**Surface-fed creep of a columnar film: limits and crossovers**

Dear colleague,

I model the stress relaxation in your Ag film with two resistances in series: the grain boundary and its mouth at the free surface.

**Model.** Take square columns of side $d$ and height $h$, with vertical boundaries of width $\delta$ and diffusivity $D_b$. The base passes no flux and the grains slide freely on the substrate. They are rigid in that each boundary opens at a depth-independent speed $v$; their elastic response is lumped into a biaxial modulus $M$. Tension is positive, and $z$ runs down from the surface, where the chemical potential is zero. In the boundary $\mu=-\Omega\sigma$, with $\Omega$ the atomic volume, so the downward flux per boundary length is $I=(\delta D_b/kT)\,\sigma'$. Let the mouth obey $I(0)=\kappa\sigma(0)/kT$; fast surface supply means $\kappa\to\infty$.

**Dimensional analysis.** With $\ell=\delta D_b/\kappa$, linearity and units require

$$v=\frac{\delta D_b\Omega\bar\sigma}{kT\,h^2}\,f(\ell/h),$$

where $\bar\sigma$ is the depth average. Conservation, $I'=-v/\Omega$, with $I(h)=0$ gives

$$\sigma=\frac{v kT}{\delta D_b\Omega}\left(\ell h+hz-\frac{z^2}{2}\right),\qquad \bar\sigma=\frac{v kT}{\delta D_b\Omega}\left(\frac{h^2}{3}+\ell h\right).$$

Hence $f=3/(1+R)$ with $R=3\ell/h$, and the creep rate $v/d$ is

$$\dot\varepsilon=\frac{3\delta D_b\Omega\bar\sigma}{kT\,d\,h^2}\,\frac{1}{1+R}.$$

At fixed total strain, $\dot{\bar\sigma}=-M\dot\varepsilon$, so $\bar\sigma=\bar\sigma_0e^{-t/\tau}$ with

$$\tau=\frac{kT\,d\,h^2}{3M\delta D_b\Omega}(1+R)=\frac{kT\,d\,h}{M\Omega}\left(\frac{h}{3\delta D_b}+\frac1\kappa\right).$$

**Regimes.** For $R\ll1$ the rate is the surface-fed one times $1-R$. For $R\gg1$ it is $\kappa\Omega\bar\sigma/(kT\,d\,h)$ times $1-1/R$. Varying one parameter at a time:

| Parameter | $R\ll1$ | $R\gg1$ | Crossover, $R=1$ | Model value |
|---|---|---|---|---|
| $h$ | $\tau\propto h^2$ | $\tau\propto h$ | $3\delta D_b/\kappa$ | 30 nm |
| $D_b$ | $\tau\propto1/D_b$ | constant | $\kappa h/3\delta$ | 1.00 × 10⁻¹⁶ m²/s |
| $\delta$ | $\tau\propto1/\delta$ | constant | $\kappa h/3D_b$ | 5 nm |
| $\kappa$ | constant | $\tau\propto1/\kappa$ | $3\delta D_b/h$ | 5.00 × 10⁻²⁰ m²/s |

In both regimes $\tau\propto d/(M\Omega)$, independent of stress. In time, $\bar\sigma/\bar\sigma_0\simeq1-t/\tau$ for $t\ll\tau$, and the stress vanishes exponentially for $t\gg\tau$.

For temperature, let $D_b$ and $\kappa$ be Arrhenius with activation energies $Q_b$ and $Q_m=Q_b+\Delta Q$, $\Delta Q>0$. If $R=1$ at $T_*$,

$$R=\exp\left[\frac{\Delta Q}{k}\left(\frac1T-\frac1{T_*}\right)\right].$$

Cooling sends $1/R$ to zero; heating lowers $R$ towards $e^{-\Delta Q/kT_*}$. With the other parameters fixed, $\tau\propto Te^{Q_m/kT}(1+1/R)$, which tends to $Te^{Q_m/kT}$ on the cold side. Equivalently $\tau\propto Te^{Q_b/kT}(1+R)$, which approaches $Te^{Q_b/kT}$ on the hot side if $\Delta Q\gg kT_*$, so that heating reaches $R\ll1$.

**Your film.** For $h=$ 300 nm at 120 °C, I assume (111) texture, $d=$ 200 nm, $\delta=$ 0.5 nm, $D_b=$ 10⁻¹⁷ m²/s, $\Omega=$ 0.017 nm³, $\ell=$ 10 nm and $\Delta Q=$ 0.2 eV. Equal in-plane strains and zero normal stress give

$$M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}=174\ \text{GPa},$$

using compiled room-temperature constants (Blaschke), assumed unchanged at the film temperature.

The model then gives:

- $R=$ 0.100, on the surface-fed side;
- $\tau=$ 2210 s without mouth resistance and 2430 s with it;
- $\dot\varepsilon=$ 2.37 × 10⁻⁷ s⁻¹ at an assumed 100 MPa;
- $T_*=$ 283 K, below the film temperature.

To locate a film between the regimes, vary $h$ at fixed $d$, $D_b$ and $\kappa$. The local exponent is

$$\frac{d\ln\tau}{d\ln h}=\frac{2+R}{1+R},$$

which is 1.91 here and $3/2$ at the crossover.

Varying $h$ in this way carries $\tau$ from the mouth-limited to the surface-fed regime, as plotted for 120 °C with $d=$ 200 nm, $\delta=$ 0.5 nm, $D_b=$ 10⁻¹⁷ m²/s, $\ell=$ 10 nm and the values of $\Omega$ and $M$ above held fixed. The two limiting lines cross at $h=$ 30 nm, where the full $\tau$ is twice either limit. Your film lies on the thick side, just above the surface-fed line.

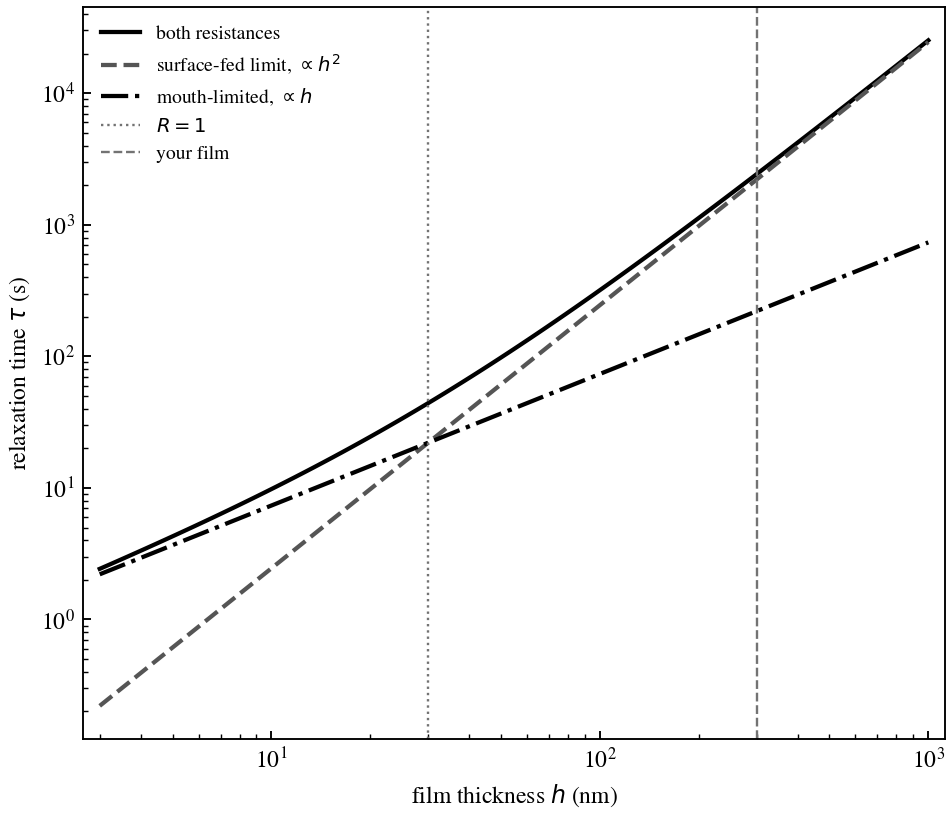

